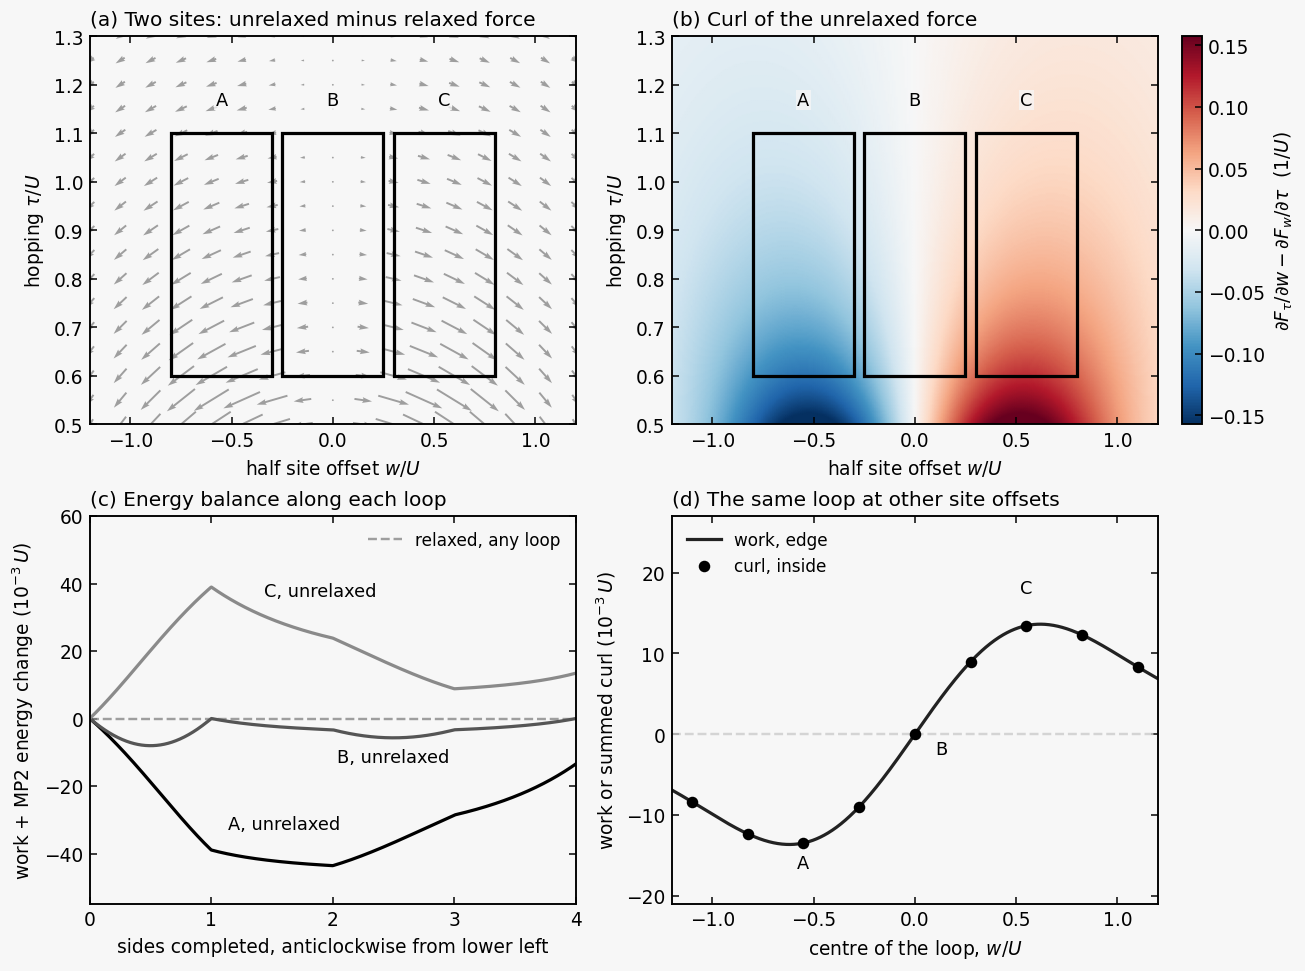

Two electrons occupy a two-site Hubbard model with on-site repulsion $U$, hopping $\tau$ and a site-energy difference $2w$. Treat $w$ and $\tau$ as coordinates. The relaxed MP2 force is minus the gradient of the MP2 energy. The unrelaxed force $(F_w,F_\tau)$ omits the response of the Hartree–Fock orbitals, and the arrows in panel (a) show the resulting difference.

Follow loop C in panel (c) to its end. The energy has returned to its starting value, so whatever remains on the vertical axis is net work. It was found using forces on the edge alone, yet it determines an average over the interior:

$$
\oint (F_w\,dw+F_\tau\,d\tau)=\iint\left(\frac{\partial F_\tau}{\partial w}-\frac{\partial F_w}{\partial \tau}\right)dw\,d\tau .
$$

The loop encloses an area of $0.5U\times0.5U=0.25\,U^2$. Dividing the final height of curve C by this area gives a mean curl of about $0.05/U$. Find that shade on the colour bar of panel (b), then inside rectangle C: it lies between the stronger red at the bottom and the paler tint at the top. In panel (d), the line and the points make the same comparison for other positions of the loop, one from the edge and the other from the interior.

Loop B shows what a single closed path can conceal. Its curve in panel (c) ends where it began, although it leaves zero on the way. Panel (b) explains the return: exchanging the sites reverses the sign of $w$ and of the curl, so the two halves of the rectangle cancel. Cut B along $w=0$ and traverse each half anticlockwise. The right half now yields positive work and the left half an equal negative amount. Zero work around one loop therefore establishes only that the enclosed curl sums to zero; a potential in this region requires zero work around every loop, however small.